**Student:** A nitride film has a hydrogen-modified surface that etches faster than the pristine nitride below. If I double one parameter of the film, does the depth removed in a fixed time double too?

**Lecturer:** Let's fix the model first. Depth $z$ is measured from the original surface, the front stays flat, and removal leaves the modification profile unchanged ahead of the front. The local speed is

$$\frac{dz}{dt}=r_u\left(1+s\,e^{-z/L}\right),\qquad z(0)=0,$$

with constant positive $r_u$, $s$ and $L$. Here $r_u$ is the pristine speed, $s$ the fractional speed increase at the surface and $L$ the decay length. Multiply numerator and denominator by $e^{z/L}$ and separate:

$$\int_0^z\frac{e^{z'/L}\,dz'}{e^{z'/L}+s}=L\ln\frac{e^{z/L}+s}{1+s}=r_ut.$$

Hence

$$z=L\ln\left[(1+s)e^{r_ut/L}-s\right]=r_ut+L\ln(1+sq),\qquad q=1-e^{-r_ut/L}.$$

Take $s=1$ and $t=$ 40 s. For a model film, assume $r_u=$ 0.1 nm/s and $L=$ 4 nm. The depth is 5.96 nm.

**Student:** Now double $s$ to 2. The modification is twice as strong, so I expect twice the depth.

**Lecturer:** The term $r_ut$ doesn't contain $s$. The gain is

$$\Delta z=L\ln\frac{1+2q}{1+q}.$$

The fraction equals $2-1/(1+q)$, which rises with $q$. Since $0<q<1$, the gain is positive and below $L\ln(3/2)=$ 1.62 nm. Calculation gives 1.31 nm, for a depth of 7.27 nm.

**Student:** Then restore $s=1$ and double $L$. The modified layer reaches twice as deep, so at least the excess over $r_ut$ must double.

**Lecturer:** In the long-time limit it does, because $q\to1$ and the excess tends to $L\ln(1+s)$. At our time, reason from the speed. Doubling $L$ leaves the surface speed at $2r_u$ but raises the speed at every $z>0$, so the depth grows. The speed below the surface is still less than $2r_u$, so the depth stays below $2r_ut$. That limits the gain to less than 2.04 nm.

Calculation gives a gain of 0.695 nm. The excess goes from 1.96 nm to 2.65 nm, a factor of 1.35.

**Student:** Last try: restore $L$ and double $r_u$ at fixed $s$. Now the speed doubles at every depth. Surely the removed depth doubles?

**Lecturer:** The speed doubles at each *depth*, so the time to reach a given depth halves. At a given *time*, though, the faster front is deeper, where the modification is weaker. Since $r_u$ and $t$ enter as the product $r_ut$, doubling $r_u$ gives the same depth as etching the original film for $2t$.

In that second interval the original front moves faster than $r_u$ but slower than it did in the first. The gain therefore lies between $r_ut=$ 4 nm and the first interval's 5.96 nm. Calculation gives 4.53 nm, for a total of 10.5 nm.

**Student:** So all three doublings deepen the etch, but none doubles the depth.

**Lecturer:** Yes, and for these parameters the gain is largest for $r_u$, smaller for $s$ and smallest for $L$.

That no doubling of a parameter doubles the depth can be seen by plotting the new depth divided by the original one against time, with $s=1$, $r_u=$ 0.1 nm/s and $L=$ 4 nm for the original film. All three curves stay between 1 and 2 over the times shown. The order of $s$ and $L$ depends on the time: their curves cross later than our 40 s, and doubling $L$ then gains more than doubling $s$.

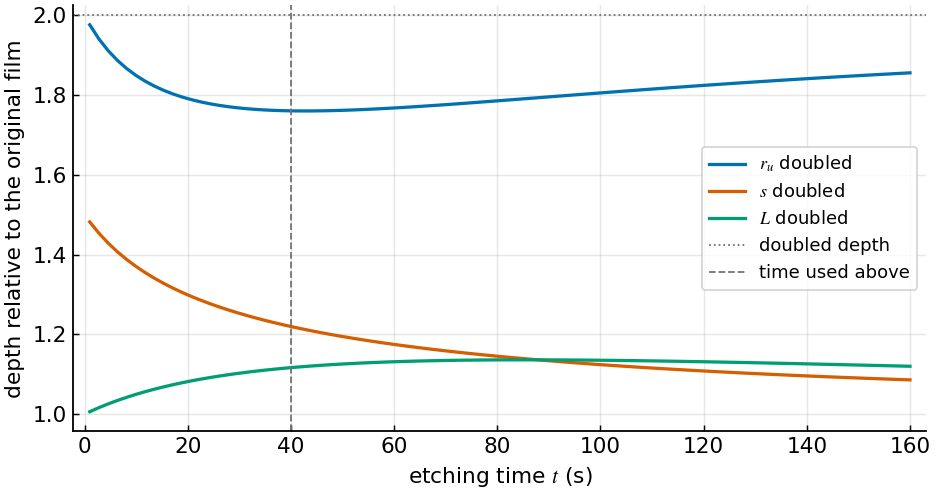

